(2+1) REMPI OF HYDROGEN ATOMS: INTENSITY IS NOT PHOTON FLUX

WRONG ATTEMPT (its yield and power law are false)

Student: My model is H atoms in a hydrogen process plasma. At 243 nm, two photons take 1s to 2s and a third ionises 2s. The square pulse has intensity I = 10⁸ W/cm² and lasts τ = 5 ns. I assume σ₂ = 10⁻⁴⁶ cm⁴ s for the two-photon step, σᵢ = 10⁻¹⁷ cm² for ionisation, and Γ = 10⁸ s⁻¹ for all other loss from 2s. With k₁ = σ₂F² and K = σᵢF + Γ, the yield is

N₊/N₀ = k₁ (σᵢF/K) [τ − (1 − e^(−Kτ))/K].

I put in F = 10⁸, the intensity in W/cm². That gives σᵢF = 1.00 × 10⁻⁹ s⁻¹, far below Γ, and N₊/N₀ = 1.07 × 10⁻⁵⁶. Ionisation is unsaturated, so the yield grows as I³.

THE SYMPTOM

Lecturer: State the same beam in mW/cm². What happens to your yield?

Student: F is 1000 times larger, and the yield rises by a factor of 1.00 × 10⁹. But flux is proportional to intensity. Can't the cross-sections absorb the constant?

Lecturer: They can if you redefine them: σᵢ/(ħω) in cm²/J and σ₂/(ħω)² in cm⁴ s/J², where ω is the laser's angular frequency. Yours are in cm² and cm⁴ s. Then σᵢI is a power in watts, and it cannot be added to Γ in s⁻¹.

THE FAULTY LINE

Lecturer: The faulty line is "F = 10⁸, the intensity in W/cm²". F counts photons per area and time:

F = I/(ħω) = Iλ/(hc).

Reading the number of I as a flux in cm⁻² s⁻¹ gives every photon an energy of 1 J. At 243 nm a photon carries 8.17 × 10⁻¹⁹ J, so F = 1.22 × 10²⁶ cm⁻² s⁻¹.

Student: That still only rescales F. A cubic law survives rescaling.

Lecturer: It would if F entered only as a power. But σᵢF also stands beside Γ in K. With the right flux, σᵢF = 1.22 × 10⁹ s⁻¹, which exceeds Γ.

THE MENDED DERIVATION

Student: Then derive the yield again. Why does one photon suffice for the last step?

Lecturer: For a fixed nucleus, the nonrelativistic binding energy of 2s is 3.40 eV, and the photon brings 5.10 eV.

I take two premises. First, the two-photon spectrum of the light is flat across the width K of the resonance, so that rate equations hold with a constant σ₂. Second, excitation is weak: k₁τ ≪ 1. Here k₁τ = 0.00748. So N₀ stays nearly constant. The 2s population N₂ is at most k₁τN₀, so the stimulated return k₁N₂ is at most a fraction k₁τ of the excitation k₁N₀, and I drop it. Then

dN₂/dt = k₁N₀ − KN₂, with N₂(0) = 0,
N₂(t) = (k₁N₀/K)(1 − e^(−Kt)).

Ions form at the rate dN₊/dt = σᵢF N₂. Integrating from 0 to τ gives

N₊/N₀ = k₁ (σᵢF/K) [τ − (1 − e^(−Kτ))/K].

Student: That is my formula!

Lecturer: Yes. The formula was sound and the input was not. With the photon flux, the model gives N₊/N₀ = 0.00587.

Student: And my cubic law?

Lecturer: Take the local exponent n = d ln N₊/d ln F at fixed τ, and write x = Kτ:

n = 3 − (σᵢF/K) [2 − x(1 − e^(−x))/(x − 1 + e^(−x))].

As F → 0, σᵢF/K → 0 and n → 3. When σᵢF ≫ Γ and x ≫ 1, the square bracket tends to 1 and n → 2: nearly every excited atom is ionised within the pulse, and N₊/N₀ → k₁τ. For m photons in the first step, the same argument takes the exponent from m + 1 to m. Here n = 2.24.

The local exponent slides from nearly 3 towards 2 as the intensity rises, and your pulse lies well down the slope. The plot shows n against I for λ = 243 nm and τ = 5 ns, with σᵢ = 10⁻¹⁷ cm² and Γ = 10⁸ s⁻¹ held fixed. It stops at I = 3 × 10⁸ W/cm², where k₁τ = 0.067 and excitation is still weak.

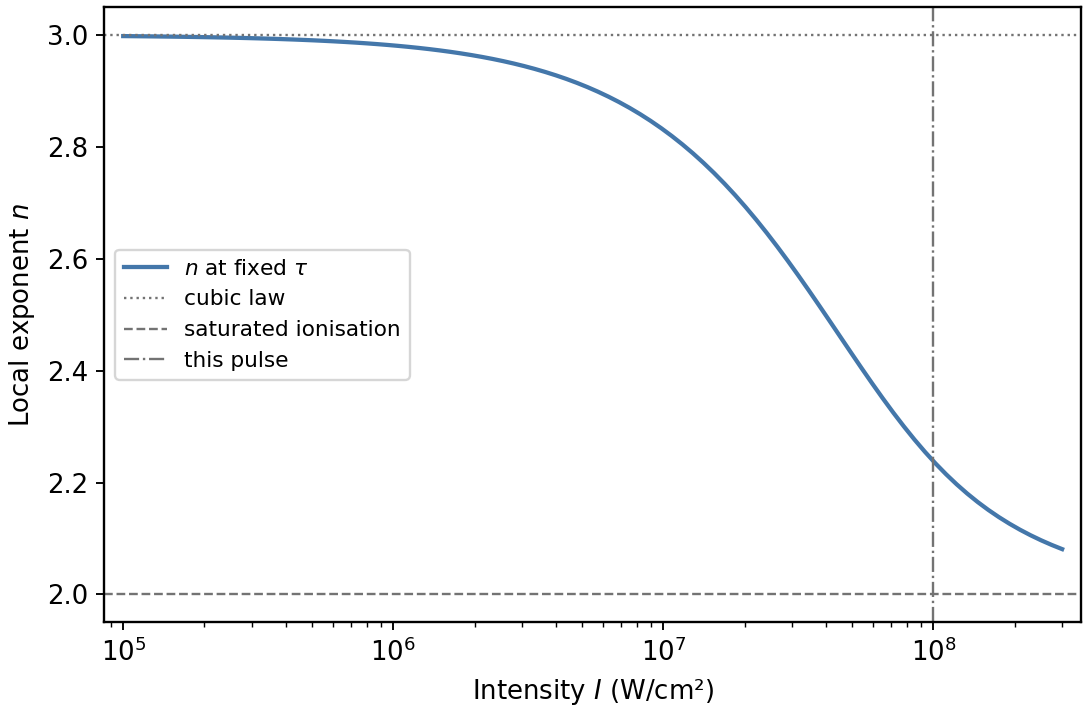

Student: But ionisation shortens the life of 2s. That broadens the line, so σ₂ should depend on F after all.

Lecturer: The line does broaden. Without pure dephasing, population loss at rate K damps the 1s–2s coherence at K/2. With the detuning δ = 2ω − ω₀, where ω₀ is the transition angular frequency, the response is

Re ∫₀^∞ e^(iδt − Kt/2) dt = (K/2)/(δ² + K²/4).

Its full width at half maximum is K in δ, and ionisation contributes σᵢF of it, 1.22 × 10⁹ rad/s. On the scale of ω, these widths are halved. The area over δ is π for every K, so a flat two-photon spectrum gives a σ₂ that does not depend on F.

THE SIZE OF THE ERROR

Student: How far off was I?

Lecturer: In this model:

– Flux and ionisation width: too small by a factor of 1.22 × 10¹⁸.
– Ion yield: too small by a factor of 5.51 × 10⁵³.
– Local exponent: 3 instead of 2.24.

The yield error is smaller than the cube of the flux error, 1.83 × 10⁵⁴, because the correct flux partly saturates the ionisation.